Carleman's criterion and the indeterminate log-normal moment problem

1. Premises and statement

The moment problem asks whether the averages of x, x², x³, … fix the distribution of a random quantity x. A distribution ρ is here a probability measure on the real line, which may have a density, point masses or both. Averages and moments are written

⟨f⟩ = ∫ f(x) dρ(x),  μₙ = ⟨xⁿ⟩,  n = 0, 1, 2, …,

so that μ₀ = 1. Two premises are used throughout.

P1. All moments are finite.

P2. The distribution is not concentrated on a finite set of points.

A nonzero polynomial has finitely many zeros, so P2 gives ⟨P²⟩ > 0 for every nonzero real polynomial P. This average is a linear combination of moments, and it therefore has the same positive value for every distribution that shares the moments of ρ.

In the Hamburger problem, the distributions that compete with ρ may occupy the whole real line. In the Stieltjes problem, ρ and its competitors are confined to x ≥ 0. Either problem is called determinate if no other distribution of its class has the moments of ρ, and indeterminate otherwise. Define the two Carleman sums, both over n = 1, 2, …,

C_H = Σ μ₂ₙ^(−1/(2n)),  C_S = Σ μₙ^(−1/(2n)),  (1)

where the second is defined for distributions on x ≥ 0. Carleman's criterion, to be proved, has two parts:

(H) If C_H = ∞, the Hamburger problem is determinate.

(S) If C_S = ∞, the Stieltjes problem is determinate.

2. From moments to orthonormal polynomials

By P1 and P2, ⟨PQ⟩ is an inner product on the real polynomials. Gram–Schmidt orthogonalisation of 1, x, x², … then gives polynomials p₀ = 1, p₁, p₂, …, where pₙ has degree n and a positive leading coefficient κₙ, and

⟨pₙ²⟩ = 1,  ⟨pₙpₘ⟩ = 0 for m ≠ n.

Every number used in this construction is the average of a polynomial. Two distributions with the same moments therefore have the same pₙ. Each pₙ is orthogonal to every polynomial of lower degree, because such a polynomial is a combination of p₀, …, pₙ₋₁.

The product xpₙ has degree n + 1 and can be expanded in p₀, …, pₙ₊₁. The coefficient of pₘ is ⟨pₙ·xpₘ⟩. It vanishes for m < n − 1, since xpₘ then has degree below n. Three terms remain:

xpₙ = aₙ₊₁pₙ₊₁ + bₙpₙ + aₙpₙ₋₁,  (2)

with aₙ = ⟨xpₙ₋₁pₙ⟩ and bₙ = ⟨xpₙ²⟩. For n = 0 the last term is absent.

Comparing the coefficients of xⁿ⁺¹ in (2) gives κₙ = aₙ₊₁κₙ₊₁. Since κ₀ = 1, all aₙ are positive and 1/κₙ = a₁a₂…aₙ. Now write xⁿ as pₙ/κₙ plus a polynomial of lower degree, multiply by pₙ and average. The lower-degree part drops out:

⟨xⁿpₙ⟩ = 1/κₙ = a₁a₂…aₙ.  (3)

The Cauchy–Schwarz inequality bounds the left side by √(⟨x²ⁿ⟩⟨pₙ²⟩) = √μ₂ₙ. Raising both sides to the power −1/n reverses the inequality:

μ₂ₙ^(−1/(2n)) ≤ (a₁a₂…aₙ)^(−1/n).  (4)

Each term of C_H is thus at most the geometric mean of 1/a₁, …, 1/aₙ.

3. How far two distributions with the same moments can differ

For a complex number z = λ + iδ with δ > 0, define the Green's function, or Stieltjes transform, of ρ with the sign convention

F(z) = ∫ dρ(x)/(x − z).

The integral exists because |x − z| ≥ δ. Its imaginary part is

Im F(λ + iδ) = ∫ δ/[(x − λ)² + δ²] dρ(x),

so Im F/π is the distribution broadened by a normalised Lorentzian of half-width δ. The Stieltjes inversion theorem states that the integral of Im F/π over an interval of λ tends, as δ → 0, to the probability of that interval, provided its end points carry no point mass. There are at most countably many point masses, so these intervals fix ρ. Two distributions with the same F(z) for all δ > 0 are therefore equal.

Let ρ₁ and ρ₂ have the same moments, and let F₁ and F₂ be their Green's functions. Expand the function 1/(x − z) in the common polynomials pₙ, once under each distribution. The coefficients are

fₙ = ∫ pₙ(x)/(x − z) dρ₁(x),  rₙ = ∫ pₙ(x)/(x − z) dρ₂(x),

with f₀ = F₁(z) and r₀ = F₂(z). Bessel's inequality says that the squared moduli of the coefficients in an orthonormal system sum to at most the mean squared modulus of the function. Since 1/|x − z|² ≤ 1/δ²,

Σ |fₙ|² ≤ 1/δ²,  Σ |rₙ|² ≤ 1/δ²,  (5)

where the sums run over n ≥ 0.

Next divide (2) by x − z and integrate with ρ₁. On the left use x/(x − z) = 1 + z/(x − z). The term 1 contributes ⟨pₙ⟩, which is 1 for n = 0 and 0 for n ≥ 1 by orthogonality to p₀. Hence

a₁f₁ = (z − b₀)f₀ + 1,
aₙ₊₁fₙ₊₁ = (z − bₙ)fₙ − aₙfₙ₋₁ for n ≥ 1.  (6)

The rₙ obey the same equations, because the aₙ and bₙ are fixed by the moments. Form the discrete Wronskian of the two sequences,

Wₙ = aₙ(fₙ₋₁rₙ − fₙrₙ₋₁),  n ≥ 1.

The first line of (6) gives

W₁ = f₀[(z − b₀)r₀ + 1] − r₀[(z − b₀)f₀ + 1] = f₀ − r₀.

The second line gives

Wₙ₊₁ = fₙ[(z − bₙ)rₙ − aₙrₙ₋₁] − rₙ[(z − bₙ)fₙ − aₙfₙ₋₁] = Wₙ.

So Wₙ = F₁(z) − F₂(z) for every n. Divide by aₙ and take the modulus:

|F₁ − F₂|/aₙ ≤ |fₙ₋₁||rₙ| + |fₙ||rₙ₋₁|.

Sum this from n = 1 to N. By the Cauchy–Schwarz inequality and (5), each of the two sums on the right is at most 1/δ², whatever N is. Therefore

|F₁(z) − F₂(z)| · (1/a₁ + 1/a₂ + … + 1/a_N) ≤ 2/δ².  (7)

If Σ 1/aₙ diverges, (7) forces F₁ = F₂ at every z with δ > 0, and the inversion theorem gives ρ₁ = ρ₂.

4. Proof of the Hamburger criterion

Inequality (4) contains geometric means of the numbers 1/aₙ, while (7) contains their sum. The two are linked by Carleman's inequality: for positive numbers v₁, …, v_N,

Σ (v₁v₂…vₙ)^(1/n) ≤ e Σ vₙ,  (8)

where both sums run from n = 1 to N and e is the base of the natural logarithm.

To prove it, introduce the weights cₖ = (k + 1)^k/k^(k−1). Successive factors cancel in their product, which leaves c₁c₂…cₙ = (n + 1)ⁿ. A geometric mean of positive numbers does not exceed their arithmetic mean, so

(v₁…vₙ)^(1/n) = (c₁v₁ · … · cₙvₙ)^(1/n)/(n + 1) ≤ (c₁v₁ + … + cₙvₙ)/[n(n + 1)].

Sum over n and collect the terms that contain a given vₖ. They come from n ≥ k. Since 1/[n(n + 1)] = 1/n − 1/(n + 1), these factors add up to 1/k − 1/(N + 1), which is less than 1/k. The total coefficient of vₖ is therefore less than

cₖ/k = (1 + 1/k)^k < e,

where the last step follows from ln(1 + 1/k) < 1/k. This proves (8).

Now put vₙ = 1/aₙ and combine (4) with (8):

Σ μ₂ₙ^(−1/(2n)) ≤ e Σ 1/aₙ,  n = 1, …, N.  (9)

If C_H = ∞, the left side grows without bound as N increases, and so does Σ 1/aₙ. By (7), any distribution with the moments of ρ then equals ρ. This proves (H).

5. Proof of the Stieltjes criterion

Let ρ lie on x ≥ 0. Define a new random quantity y = ±√x, with the two signs equally probable and independent of x. Its distribution σ is symmetric about zero and inherits P1 and P2 from ρ. The odd moments of y vanish, and the even ones are

⟨y²ⁿ⟩ = ⟨xⁿ⟩ = μₙ.

The Hamburger sum of σ is therefore Σ μₙ^(−1/(2n)), which is the Stieltjes sum C_S of ρ. This substitution is the origin of the exponent −1/(2n) on μₙ in (1).

Take two distributions on x ≥ 0 with the same moments and with C_S = ∞. Their symmetric partners have equal moments and a divergent Hamburger sum, so by (H) they coincide. Each original distribution is recovered from its partner through x = y², so the originals coincide too. This proves (S).

6. Three consequences

Change of units. Multiplying x by a positive constant B multiplies μₙ by Bⁿ. It multiplies C_H by 1/B and C_S by 1/√B, so it does not affect whether they diverge. It also maps distributions with equal moments one-to-one onto distributions with equal moments, so it preserves determinacy and indeterminacy.

Bounded quantities. If |x| ≤ B, then μ₂ₙ ≤ B²ⁿ and every term of C_H is at least 1/B. The sum diverges. A bounded quantity that satisfies P2 is therefore fixed in distribution by its moments.

Gaussian tails. Let u have the Gaussian density with mean zero and variance s², where s > 0:

φ(u) = exp(−u²/(2s²))/(s√(2π)).

Integration by parts gives ⟨u²ⁿ⟩ = (2n − 1)s²⟨u²ⁿ⁻²⟩, and hence

⟨u²ⁿ⟩ = 1·3·…·(2n − 1)s²ⁿ ≤ (2ns²)ⁿ.

For any probability density that nowhere exceeds 2φ(u), the even moments are then at most 2(2ns²)ⁿ ≤ (4ns²)ⁿ. The terms of its Hamburger sum are at least 1/(2s√n), and their sum diverges. Every such density, the Gaussian included, is fixed by its moments.

7. The log-normal distribution fails both tests

Let x = exp(u), with u distributed according to φ. Since du = dx/x, the density of x is

w(x) = exp(−(ln x)²/(2s²))/(xs√(2π)),  x > 0.

This is the log-normal density with median 1. For real t, completing the square in the exponent gives

exp(tu) φ(u) = exp(t²s²/2) φ(u − ts²).  (10)

Weighting with xᵗ thus moves the centre of the Gaussian to u = ts² and leaves its width unchanged. Integration over u gives

∫ exp(tu) φ(u) du = exp(t²s²/2).  (11)

Both sides of (11) are analytic in the whole complex t plane, so by the identity theorem (11) holds for complex t as well. For t = n it gives the moments

μₙ = exp(n²s²/2).  (12)

They are all finite, and w is a density, so P1 and P2 hold. The terms of the Carleman sums are

μ₂ₙ^(−1/(2n)) = exp(−ns²),  μₙ^(−1/(2n)) = exp(−ns²/4).

Both series are geometric:

C_H = 1/(exp(s²) − 1),  C_S = 1/(exp(s²/4) − 1).  (13)

Both are finite for every s > 0. Statements (H) and (S) draw no conclusion from a finite sum. Section 8 proves indeterminacy by constructing other distributions with the moments (12).

8. A family of densities with the same moments

For a real parameter ε with |ε| ≤ 1, define

w_ε(x) = w(x)[1 + ε sin(2π ln x/s²)].  (14)

The bracket lies between 0 and 2, so w_ε is nowhere negative. In terms of u = ln x the density is φ(u)[1 + ε sin ωu], with ω = 2π/s². The modulation has period s² in u, equal to the step by which (10) moves the Gaussian from one integer moment to the next.

To find the contribution of the sine to the average of xᵗ for real t, replace t by t + iω in (11) and take the imaginary part. Since (t + iω)² = t² − ω² + 2itω,

∫ exp(tu) φ(u) sin ωu du = exp((t² − ω²)s²/2) sin(tωs²).

Here ωs² = 2π and ω²s²/2 = 2π²/s². The moment of real order t is therefore

M_ε(t) = ∫ xᵗ w_ε(x) dx = exp(t²s²/2)[1 + εη sin 2πt],  (15)

where

η = exp(−2π²/s²).

The factor sin 2πt vanishes at every integer t. At t = 0 this shows that w_ε is normalised. At t = 1, 2, … it shows that w_ε has the moments (12), whatever the value of ε. The moments of negative integer order agree as well.

The densities (14) are continuous, and different values of ε give different functions. They form a continuum of distinct distributions on x > 0 with the same moments. The log-normal Stieltjes problem is thus indeterminate for every s > 0. Each competitor on the half-line is also a competitor on the whole line, so the Hamburger problem is indeterminate too.

The moments do not even decide whether a density exists. Place point masses exp(−j²s²/2)/Z at the positions x = exp(js²), where j runs over all integers and Z = Σ exp(−j²s²/2). The nth moment is

Σ exp(njs² − j²s²/2)/Z = exp(n²s²/2) Σ exp(−(j − n)²s²/2)/Z = exp(n²s²/2),

because replacing j − n by j turns the last sum into Z. This discrete distribution also has the moments (12).

Averages of ln x do distinguish the members of (14). The Gaussian decay of φ permits differentiation of (15) under the integral sign, and each derivative with respect to t brings down one factor ln x. At t = 0 the first derivative is 2πεη and the second is s², so

⟨ln x⟩ = 2πεη,  Var(ln x) = s² − (2πεη)².  (16)

The geometric mean exp⟨ln x⟩ therefore depends on ε. The size of this dependence is set by η, which rises from 0 towards 1 as s grows. Moreover, the density of u nowhere exceeds 2φ(u). By section 6, the moments of ln x fix each member of the family, although the moments of x do not.

9. The Stieltjes–Wigert polynomials

By section 2, all distributions with the moments (12) share one set of orthogonal polynomials. Put q = exp(−s²), so that 0 < q < 1 and μₙ = q^(−n²/2). Define

(q)ₙ = (1 − q)(1 − q²)…(1 − qⁿ),  (q)₀ = 1,

[n, k] = (q)ₙ/((q)ₖ(q)ₙ₋ₖ).

The finite q-binomial theorem states that, for any number τ,

Σ (−1)^k [n, k] q^(k(k−1)/2) τ^k = (1 − τ)(1 − τq)…(1 − τqⁿ⁻¹),  (17)

with the sum over k = 0, …, n. With the scale of x fixed by (12), and normalised to the value 1 at x = 0, the Stieltjes–Wigert polynomials are

Sₙ(x) = Σ (−1)^k [n, k] q^(k² − k/2) x^k,  k = 0, …, n.

To prove their orthogonality, multiply by xᵐ and average term by term. The power of q in the kth term becomes

k² − k/2 − (m + k)²/2 = −m²/2 + k(k − 1)/2 − mk.

The sum then has the form (17) with τ = q^(−m), so

⟨xᵐSₙ⟩ = q^(−m²/2) (1 − q^(−m))(1 − q^(1−m))…(1 − q^(n−1−m)).  (18)

For m = 0, 1, …, n − 1, one of the factors is 1 − q⁰ = 0. Thus Sₙ is orthogonal to all polynomials of lower degree and is a multiple of pₙ.

For m = n, write each factor as 1 − q^(−j) = −q^(−j)(1 − q^j), with j = 1, …, n. The exponents j add up to n(n + 1)/2, and (18) becomes

⟨xⁿSₙ⟩ = (−1)ⁿ q^(−n² − n/2) (q)ₙ.

The leading coefficient of Sₙ is (−1)ⁿ q^(n² − n/2). Dividing Sₙ by it gives pₙ/κₙ, and (3) shows that ⟨xⁿpₙ⟩/κₙ = (a₁…aₙ)². Hence

(a₁a₂…aₙ)² = q^(−2n²) (q)ₙ.

The ratio of this expression for n and for n − 1 yields the recurrence coefficients

aₙ = q^(−(2n−1)) √(1 − qⁿ).  (19)

Since 1 − qⁿ ≥ 1 − q, comparison with a geometric series gives

Σ 1/aₙ ≤ q/[(1 − q²)√(1 − q)].

The sum is finite, as (7) requires when two different distributions share their moments.

10. Illustration: conductance of an Anderson-localised Si wire

Consider a model Si wire at zero temperature, with phase-coherent transport through one spin-degenerate channel. In linear response the Landauer formula gives its conductance as G = G₀g. Here g is the transmission probability, and G₀ = 2e₀²/h = 7.75 × 10⁻⁵ S, with e₀ the elementary charge and h Planck's constant. The value of g varies from wire to wire with the arrangement of the disorder.

Localisation enters through an assumed law: ln g is Gaussian, with mean −2L/ξ and variance s² = 4L/ξ. Here L is the length, and the expression for the mean defines the localisation length ξ. Take L = 500 nm and an assumed ξ = 50 nm. All results below belong to this model. We first let the Gaussian extend over all values of ln g, which defines the unbounded model, and then impose the bound g ≤ 1 that a transmission probability obeys.

The unbounded model. The mean of ln g is −20 and its variance is s² = 40. Since 2L/ξ = s²/2, we have g = x exp(−s²/2), where x has the density w of section 7. The median conductance is

G_m = G₀ exp(−s²/2) = 1.60 × 10⁻¹³ S.

The Carleman sums (13) for x are C_H = 4.25 × 10⁻¹⁸ and C_S = 4.54 × 10⁻⁵. Replacing w by any member w_ε of (14) leaves the moments at

⟨gⁿ⟩ = exp(n(n − 1)s²/2).

In particular ⟨g⟩ = 1 and ⟨g²⟩ = 2.35 × 10¹⁷ for every ε.

The factor η is 0.610, so by (16) the mean of ln g moves by 2πεη, which is 3.84 times ε. The geometric-mean conductance is G_geo = G_m exp(2πεη). For a leakage limit G_lim = 1.0 × 10⁻¹² S, the fraction of wires above the limit is

Y = ∫ φ(u)[1 + ε sin ωu] du, taken over u > ln(G_lim/G_m).

Formula (16) and numerical evaluation of Y give three ensembles with identical integer moments of g:

| ε | ⟨ln g⟩ | standard deviation of ln g | G_geo (S) | Y (%) |
|---|---|---|---|---|
| −1 | -23.84 | 5.03 | 3.45 × 10⁻¹⁵ | 11.4 |
| 0 | -20.00 | 6.32 | 1.60 × 10⁻¹³ | 38.6 |
| +1 | -16.16 | 5.03 | 7.40 × 10⁻¹² | 65.8 |

The geometric-mean conductances of the first and last ensembles differ by the factor exp(4πη) = 2150. In the unbounded model, knowledge of every integer moment of g thus fixes neither the geometric mean nor the fraction of wires that exceed the limit.

The logarithm ln g runs along the horizontal axis of the figure, which shows its density φ(u)[1 + ε sin ωu], with u = ln g + s²/2, for ε = −1, 0 and +1 at fixed s² = 40. The three ensembles share every integer moment of g, yet the modulation moves the peak below the Gaussian centre for ε = −1 and above it for ε = +1. The area under each curve to the right of the leakage limit, ln g = -18.2, is the fraction Y, which grows from 11.4 % for ε = −1 to 65.8 % for ε = +1.

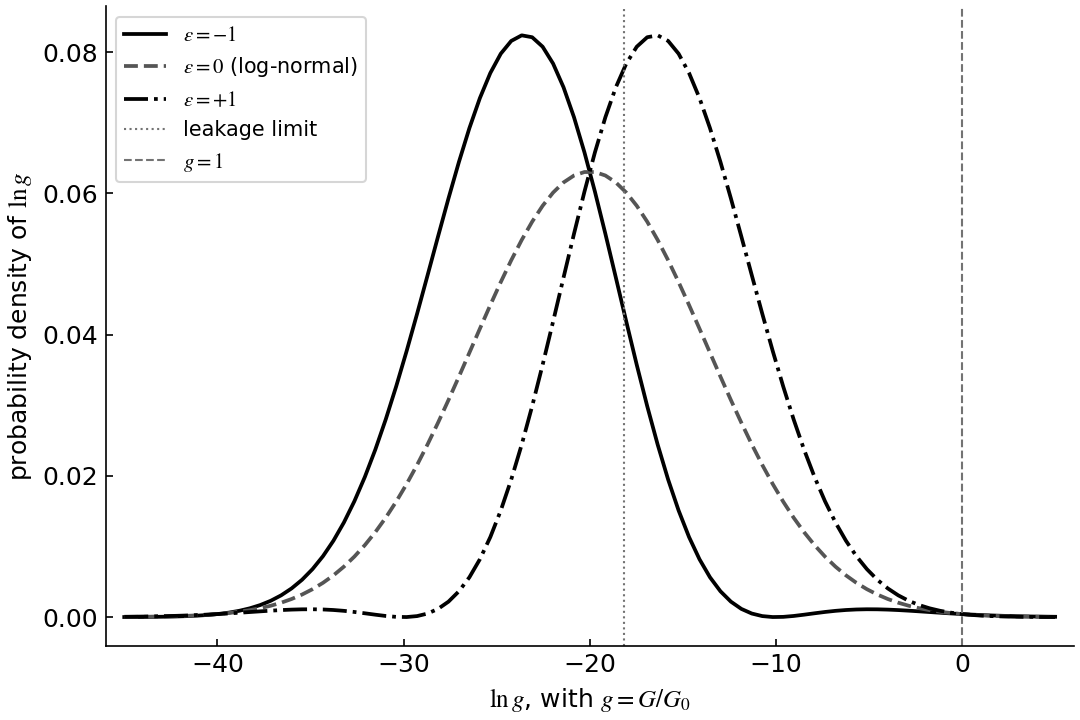

The bounded model. The condition g ≤ 1 means u ≤ s²/2. The probability that the unbounded model places beyond this bound is

T_ε = ∫ φ(u)[1 + ε sin ωu] du, taken over u > s²/2.

For ε = 0 it is T₀ = ½ erfc(s/(2√2)) = 7.83 × 10⁻⁴, where erfc is the complementary error function. Define the bounded model by removing this part and dividing the remaining density by 1 − T_ε.

Its mean follows from (10) with t = 1, which gives gφ(u) = φ(u − s²). Substitute u′ = s² − u. The range u < s²/2 becomes u′ > s²/2, the Gaussian becomes φ(u′), and sin ωu becomes −sin ωu′ because ωs² = 2π. The integral of g over the retained range is therefore T_(−ε), and

⟨g⟩_bounded = T_(−ε)/(1 − T_ε).  (20)

For ε = 0, the retained wires contribute T₀ to the unbounded mean ⟨g⟩ = 1. The remaining 99.92 % of that mean comes from the 0.078 % of the probability that lies beyond the bound.

Equation (20) gives ⟨g⟩_bounded = 5.84 × 10⁻⁴ for ε = −1, 7.83 × 10⁻⁴ for ε = 0 and 9.82 × 10⁻⁴ for ε = +1. Once the bound is imposed, the first moment already separates the three ensembles. By section 6, each bounded distribution is also fixed by its full sequence of moments, since every term of its sum C_H is at least 1. The indeterminacy of the log-normal wire model therefore rests on its tail beyond g = 1. The moments of g fix the distribution in the bounded model, and the moments of ln g fix it in the unbounded one.